# Self-limited ion migration across an oxide interface

## Problem

Mobile Mg ions of charge $zq$, with $z=2$ and $q$ the elementary charge, can hop from a plane S on the MgO side of a MgO/SiO$_2$ interface to a plane D on the SiO$_2$ side. Find the migrated fraction at equilibrium at 800 K from a model with these two planes. Then compare it with the result for a fixed total number of ions.

**Data.** The model uses assumed parameters:

- mobile ions per area in S before migration: $N=$ 10¹⁴ cm$^{-2}$
- hop distance between the planes: $d=$ 0.2 nm
- relative permittivity between the planes: $\varepsilon_r=$ 6, with $\varepsilon=\varepsilon_r\varepsilon_0$
- migration free energy: $G=$ −0.1 eV for the worked case

**Conventions and premises.**

- $G$ is the standard free energy of an ion in D minus that in S, without the field of the migrated charge. It is not the hopping barrier. A negative $G$ favours D.
- Both planes have the same density of sites $M$ per area, and the ions are dilute in both. An areal density $n$ then contributes $kT\ln(n/M)$ to the chemical potential.
- The source is buffered: the density that enters its chemical potential stays at $N$. The density in D is $Nx$, so $x$ is the migrated fraction referred to $N$.
- The charge $+zqNx$ in D and the compensating charge $-zqNx$ in S are uniform sheets. There is no other field between the planes.

## Solution

### (a) Energy of the dipole layer

By Gauss's law the field between the sheets is $zqNx/\varepsilon$. The potential of D relative to S is therefore

$$\Delta\phi=\frac{zqNx\,d}{\varepsilon}.$$

Moving a further $N\,dx$ ions per area costs the work $zqN\,\Delta\phi\,dx$. Integration from 0 to $x$ gives the field energy per area,

$$u(x)=\frac{(zqNx)^2d}{2\varepsilon}.$$

Divided by $N$, this is $\tfrac12 A\,kT\,x^2$, with the dimensionless field strength

$$A=\frac{z^2q^2Nd}{\varepsilon kT}.$$

### (b) Equilibrium condition

Without the field, the chemical potential in D minus that in S is

$$G+kT\ln\frac{Nx}{M}-kT\ln\frac{N}{M}=G+kT\ln x .$$

Integrating over $x$ and adding the field energy gives the free energy per reference ion,

$$f(x)=Gx+\tfrac12A\,kT\,x^2+kT\,(x\ln x-x).$$

Its derivative must vanish:

$$f'(x)=G+A\,kT\,x+kT\ln x=0.$$

Since $f''(x)=kT(A+1/x)>0$, and $f'$ runs from $-\infty$ to $+\infty$ for $0<x<\infty$, there is one solution, and it is the minimum.

### (c) Closed form

Define $K=e^{-G/kT}$. The equilibrium condition becomes

$$x\,e^{Ax}=K.$$

Multiply by $A$ and set $y=Ax$. Then $y\,e^y=AK$, which is the defining equation of the Lambert function $W$. Because $y>0$, the principal branch applies:

$$\boxed{x=\frac{W\!\left(A\,e^{-G/kT}\right)}{A}}$$

The potential step follows from $Ax=W$:

$$\Delta\phi=\frac{kT}{zq}\,W\!\left(A\,e^{-G/kT}\right).$$

### (d) Numbers

For the worked case:

- $kT=$ 0.0689 eV
- $A=$ 35.0
- $K=$ 4.27
- $W(AK)=$ 3.70
- $x=$ 0.106
- $\Delta\phi=$ 0.127 V

Here $f'(1)=G+A\,kT$ is positive, so the minimum lies below $x=1$.

### (e) Why the transfer limits itself

The equilibrium condition can be written $x=Ke^{-Ax}$. Each migrated ion raises the potential of D and so lowers the Boltzmann factor for the next one. Without the field term the buffered model would give $x=K$; with it, $x<K$.

The response to the driving free energy is reduced as well. Differentiating $\ln x+Ax+G/kT=0$ at fixed $A$ gives

$$\frac{\partial\ln x}{\partial(-G/kT)}=\frac{1}{1+W}.$$

Without the field this derivative is 1. In the worked case it is 0.213.

The reduced response to the driving free energy is the flatter slope of the curve with the field, where the buffered $x$ is plotted on a logarithmic scale against $G$ at $T=$ 800 K, $N=$ 10¹⁴ cm$^{-2}$, $d=$ 0.2 nm and $\varepsilon_r=$ 6. At large positive $G$ few ions migrate and the curve approaches the field-free result $x=K$. As $G$ falls, the two separate, and the curve with the field bends over while $K$ keeps rising exponentially.

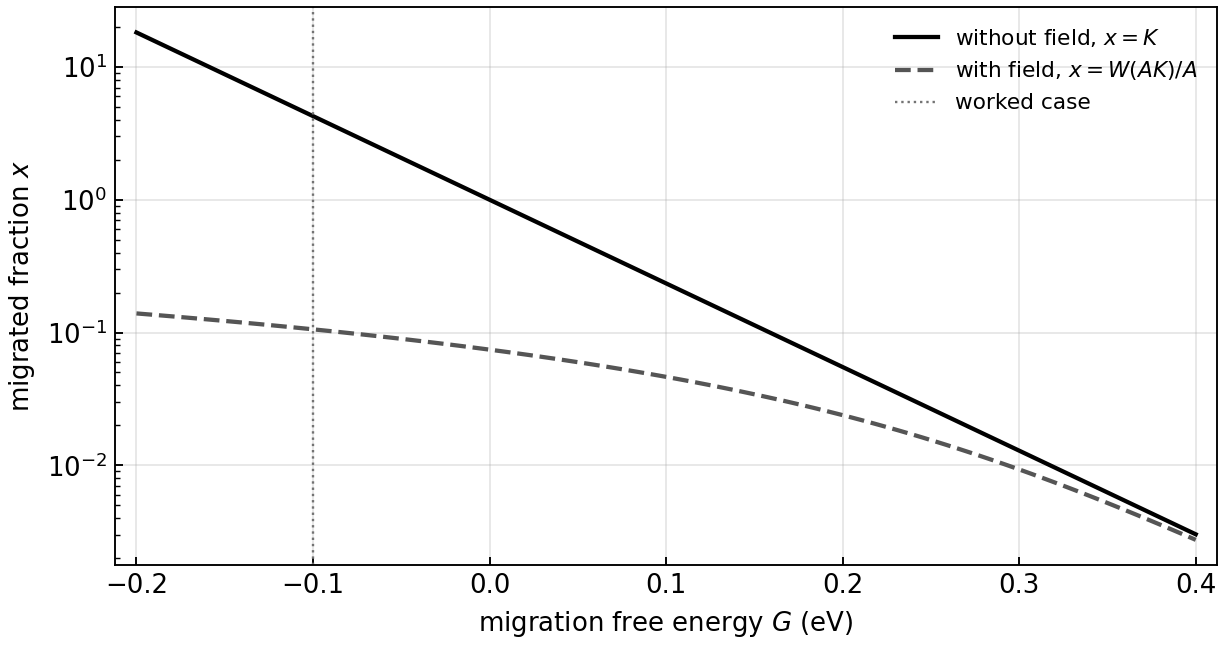

The same factor governs the supply of ions. At fixed $G$, $T$, $d$ and $\varepsilon$, the migrated density $Nx$ is proportional to $W(AK)$, while $A$ is proportional to $N$. Hence

$$\frac{\partial\ln(Nx)}{\partial\ln N}=\frac{1}{1+W}.$$

A relative increase in the supply thus produces a smaller relative increase in the migrated density.

### (f) Comparison with a fixed number of ions

Now remove the buffer and let S and D share $N$ ions per area. The density in S falls to $N(1-x)$, and the equilibrium condition for the conserved fraction $x_c$ is

$$G+A\,kT\,x_c+kT\ln\frac{x_c}{1-x_c}=0,
\qquad\text{or}\qquad
x_c\,e^{Ax_c}=K(1-x_c).$$

Let $x$ remain the Lambert result, with $0<x<1$, and define $h(t)=t\,e^{At}$, which increases for $t>0$.

**Upper bound.** Since $h(x_c)=K(1-x_c)<K=h(x)$, it follows that $x_c<x$.

**Lower bound.** Since $x(1-x)<x$,

$$h\bigl(x(1-x)\bigr)<(1-x)\,h(x)=K(1-x)<K(1-x_c)=h(x_c).$$

Together,

$$x(1-x)<x_c<x,
\qquad
0<\frac{x-x_c}{x}<x.$$

The relative difference between the two results is smaller than $x$ itself. The Lambert formula therefore becomes the result for a fixed number of ions as $x\to0$. For the buffered source it holds at any $x$ that meets the dilution premise.

The table adds two further assumed values of $G$, with all other parameters unchanged. The potential step belongs to the buffered model.

| $G$ (eV) | $x$, buffered | $x_c$, conserved | $(x-x_c)/x$ (%) | $\Delta\phi$ (V) |
|---:|---:|---:|---:|---:|
| −0.2 | 0.139 | 0.136 | 2.48 | 0.168 |
| −0.1 | 0.106 | 0.103 | 2.31 | 0.127 |
| 0.1 | 0.0463 | 0.0455 | 1.77 | 0.0559 |

With conserved ions and the field term removed, the fraction would be $K/(1+K)$, which is 0.810 in the worked case. With the field term it is 0.103. The dipole field thus limits the transfer with either source condition.